# Two thin lenses and one step: a toroidal X-ray mirror at 2:1

A metal-coated toroid takes X-rays from a point at distance $p$ to a focus at distance $q$. Three questions fix its design: how strongly must it bend along the beam, how strongly across it, and up to what photon energy does it reflect totally? The smallest model that answers them has two independent transverse coordinates, each with a 2×2 matrix, and one sharp surface of free electrons.

## The model and its conventions

- $\theta$ is the glancing angle, measured from the surface, with $0<\theta<\pi/2$.
- The mirror touches the plane $z=0$ at the origin. $x$ runs along the beam, $y$ across it, and $z$ points to the reflecting side.
- The surface is $z=x^2/(2R)+y^2/(2r)$, with meridional radius $R$ and sagittal radius $r$. Both are positive for a concave mirror.
- Rays are treated to first order in their offset and angle from the central ray.
- Beam offsets and focal blur are measured perpendicular to the central ray. The reflected path is unfolded, so a flat mirror leaves offset and angle unchanged.

The numerical case has $p$ = 20 m, $q$ = 10 m, $\theta$ = 2.5 mrad and a photon energy of 20 keV. The coating is a model metal with an assumed electron density $n_e$ = 3 × 10²⁴ cm⁻³.

## Step 1: turn each curvature into a lens

**Predict:** a beam ray has meridional offset $u$. How far from the origin does it strike the mirror?

The beam is inclined to the surface by $\theta$, so $x=u/\sin\theta$. There the surface has slope $x/R$. Tilting a mirror by an angle in the plane of incidence turns the reflected ray by twice that angle. The ray is therefore deflected towards the axis by

$$\frac{2x}{R}=\frac{2u}{R\sin\theta}=\frac{u}{f_m},\qquad f_m=\frac{R\sin\theta}{2}.$$

**Predict:** does the sagittal tilt also act with a factor 2, or with something smaller?

At offset $y$ the normal is $\mathbf N=(0,-y/r,1)$ to first order. The incoming direction is $\mathbf d=(\cos\theta,0,-\sin\theta)$. Reflection gives

$$\mathbf d'=\mathbf d-2(\mathbf d\cdot\mathbf N)\mathbf N,\qquad d'_y=-\frac{2\sin\theta}{r}\,y .$$

The factor is $2\sin\theta$, because only the normal component of $\mathbf d$ is reversed. Hence

$$f_s=\frac{r}{2\sin\theta}.$$

An incoming angle in the $y$ direction adds to this deflection at first order. The toroid is now two thin lenses, one for each coordinate.

## Step 2: demand a focus

Write a ray as a column (offset, angle). Travel over $p$, a lens $f$, and travel over $q$ multiply to

$$M=\begin{pmatrix}1&q\\0&1\end{pmatrix}\begin{pmatrix}1&0\\-1/f&1\end{pmatrix}\begin{pmatrix}1&p\\0&1\end{pmatrix}
=\begin{pmatrix}1-q/f&\;p+q-pq/f\\-1/f&1-p/f\end{pmatrix}.$$

**Predict:** which element must vanish if all rays from one source point are to meet?

The final offset must not depend on the starting angle, so the upper right element is zero:

$$\frac1f=\frac1p+\frac1q .$$

Setting $f=f_m$ and then $f=f_s$ gives the two Coddington equations for this mirror,

$$\frac{2}{R\sin\theta}=\frac1p+\frac1q,\qquad \frac{2\sin\theta}{r}=\frac1p+\frac1q,$$

and their solutions

$$\boxed{R=\frac{2pq}{(p+q)\sin\theta},\qquad r=\frac{2pq\sin\theta}{p+q}}$$

The numbers are $R$ = 5330 m and $r$ = 33.3 mm. The upper left element of $M$ becomes $-q/p$: the image is inverted and, at $p/q=2$, half as large as the source.

Dividing the radii gives $r/R=\sin^2\theta$. A sphere, with $r=R$, would satisfy both equations at normal incidence, $\sin\theta=1$, which lies outside the grazing range used here.

## Step 3: compare with Fermat's principle

The general statement needs no lenses. Let $L(x,y)$ be the full path from the source to the surface point and on to the focus. To second order around the origin, a focus requires $L$ to be constant.

**Predict:** which second derivatives of $L$ have to vanish?

All three. With the square roots of the exact distances differentiated at the origin,

$$L_{xx}=\sin^2\theta\left(\frac1p+\frac1q\right)-\frac{2\sin\theta}{R},$$

$$L_{yy}=\frac1p+\frac1q-\frac{2\sin\theta}{r},\qquad L_{xy}=0 .$$

Setting the first two to zero reproduces the boxed radii. The agreement is exact at this order, for any $\theta$ between 0 and $\pi/2$: the first-order ray model and the second-order path condition contain the same equations.

## Step 4: add a slope error

Let the mirror have slope errors in the plane of incidence with zero mean and rms value $s$. The smallest such surface has two kinds of facet, tilted by $+s$ and $-s$, which receive equal shares of the beam.

**Predict:** is the rms blur at the focus $qs$, $2qs$ or $4qs$?

Each tilt turns the ray by $2s$, and travel over $q$ turns that angle into an offset. Two spots appear at $\pm2qs$. Their separation is $4qs$, and their rms distance from the centre is

$$\boxed{\sigma_m=2qs}$$

The general statement follows from the same linear map. For any zero-mean slope $\eta$ with $\langle\eta^2\rangle=s^2$, the offset has magnitude $2q|\eta|$, so its mean square is $4q^2s^2$. The shape of the distribution does not enter.

For an assumed $s$ = 0.50 µrad, the blur is 10 µm. An equal sagittal slope error acts with the factor $2\sin\theta$ of Step 1 and gives $2qs\sin\theta$, here 25.0 nm.

An assumed meridional rms source size $\sigma_0$ = 50 µm has an image of size $\sigma_0q/p$ = 25 µm. If source position and slope error are independent, their variances add, and the rms focus is 26.9 µm.

**Predict:** would moving the focus closer relax the slope tolerance, if $p$ and $\sigma_0$ stay fixed?

Blur and source image are equal when $2qs=\sigma_0q/p$, or $s=\sigma_0/(2p)$. The distance $q$ cancels. In this case the tolerance is 1.25 µrad.

The plot below shows the rms focus against the slope error $s$, with $p$ = 20 m, $q$ = 10 m and $\sigma_0$ = 50 µm held fixed. For small $s$ the focus levels off at the source image, and for large $s$ it approaches the slope blur $2qs$. The two contributions cross at the tolerance, and the assumed slope error lies on the side where the source image dominates.

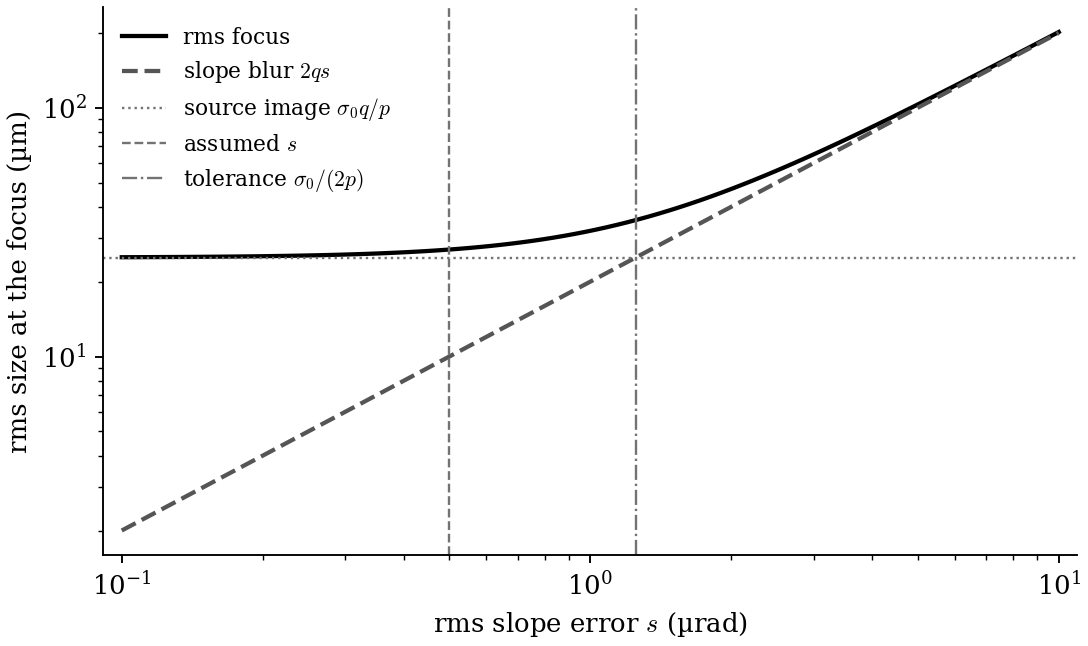

## Step 5: find the energy cutoff

The coating is now a half-space of free, undamped electrons with a sharp surface and vacuum outside. It is nonmagnetic. In a field of angular frequency $\omega$, each electron obeys $m_e\ddot{\boldsymbol\xi}=-e\mathbf E$, so $\boldsymbol\xi=e\mathbf E/(m_e\omega^2)$. The polarisation $-n_ee\boldsymbol\xi$ gives the relative permittivity

$$\varepsilon=1-\frac{n_ee^2}{\varepsilon_0m_e\omega^2}=1-\frac{r_en_e\lambda^2}{\pi},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.$$

**Predict:** the wavevector component along the surface is conserved. What happens to the normal component inside the metal as $\theta$ decreases?

With $k=2\pi/\lambda$, its square is

$$k_z'^2=\varepsilon k^2-k^2\cos^2\theta=k^2\left(\sin^2\theta-\frac{r_en_e\lambda^2}{\pi}\right).$$

It falls through zero and becomes negative. The field then decays into the metal and carries no power away. The boundary is

$$\sin\theta_c=\lambda\sqrt{\frac{r_en_e}{\pi}} .$$

At fixed glancing angle, insert $\lambda=hc/E$ to obtain the cutoff energy

$$\boxed{E_c=\frac{hc}{\sin\theta}\sqrt{\frac{r_en_e}{\pi}}}$$

The model gives $E_c$ = 25.7 keV, above the working energy. At 20 keV the critical angle is 3.22 mrad.

**Compare with the general small-angle form.** Write the refractive index as $n=\sqrt\varepsilon=1-\delta$. The condition $\cos\theta_c=n$ gives

$$\sin^2\theta_c=2\delta-\delta^2=\frac{r_en_e\lambda^2}{\pi}.$$

To leading order in $\delta$, this is

$$\theta_c=\sqrt{2\delta}=\lambda\sqrt{\frac{r_en_e}{\pi}} .$$

Here $\sqrt{2\delta}$ = 3.22 mrad. The exact model angle is larger by the fraction 4.3 × 10⁻⁷.

## Step 6: look beyond the cutoff

**Predict:** does the reflectivity drop straight to zero at $E_c$?

Take the electric field parallel to the surface. Continuity of the field and its normal derivative gives, with $g=k_z'/(k\sin\theta)$,

$$\mathcal R=\left|\frac{1-g}{1+g}\right|^2,\qquad g=\sqrt{1-\left(\frac{E_c}{E}\right)^2}.$$

Below $E_c$, $g$ is imaginary and $\mathcal R=1$. Above it, $g$ rises continuously from zero, so $\mathcal R$ falls continuously from one. At twice the working energy the model reflects 1.76 percent.

## Step 7: join geometry and cutoff

The 2:1 geometry also changes the glancing angle along the mirror. At position $x$, the ray from the source arrives flatter by $x\sin\theta/p$, while the surface is tilted by $x/R$. The local angle is therefore

$$\theta(x)=\theta+x\left(\frac1R-\frac{\sin\theta}{p}\right)=\theta+\frac{x\sin\theta}{2}\left(\frac1q-\frac1p\right).$$

**Predict:** which end of a demagnifying mirror has the lower cutoff?

Since $q<p$, the angle grows downstream, and the cutoff is lower there. At $x$ = 0.5 m the local cutoff is 25.4 keV, still above the working energy. At $p=q$ this first-order variation vanishes.

Finally, $r/R=\sin^2\theta$ and the cutoff condition combine into

$$\frac rR=1-\varepsilon(E_c).$$

The ratio of the two radii equals the permittivity deficit of the coating at the central cutoff energy.

## Try the whole chain

Keep $p$, $q$ and the coating, but place the central cutoff at 30 keV. Predict the direction of change of $\theta$, $R$ and $r$ before reading the table.

| Quantity | First design | New design |
|---|---:|---:|
| Central cutoff (keV) | 25.7 | 30 |
| $\theta$ (mrad) | 2.50 | 2.14 |
| $R$ (m) | 5330 | 6220 |
| $r$ (mm) | 33.3 | 28.6 |

The higher cutoff needs a smaller angle, which lengthens $R$ and shortens $r$. Their product stays fixed, because $Rr=[2pq/(p+q)]^2$ contains neither $\theta$ nor the photon energy.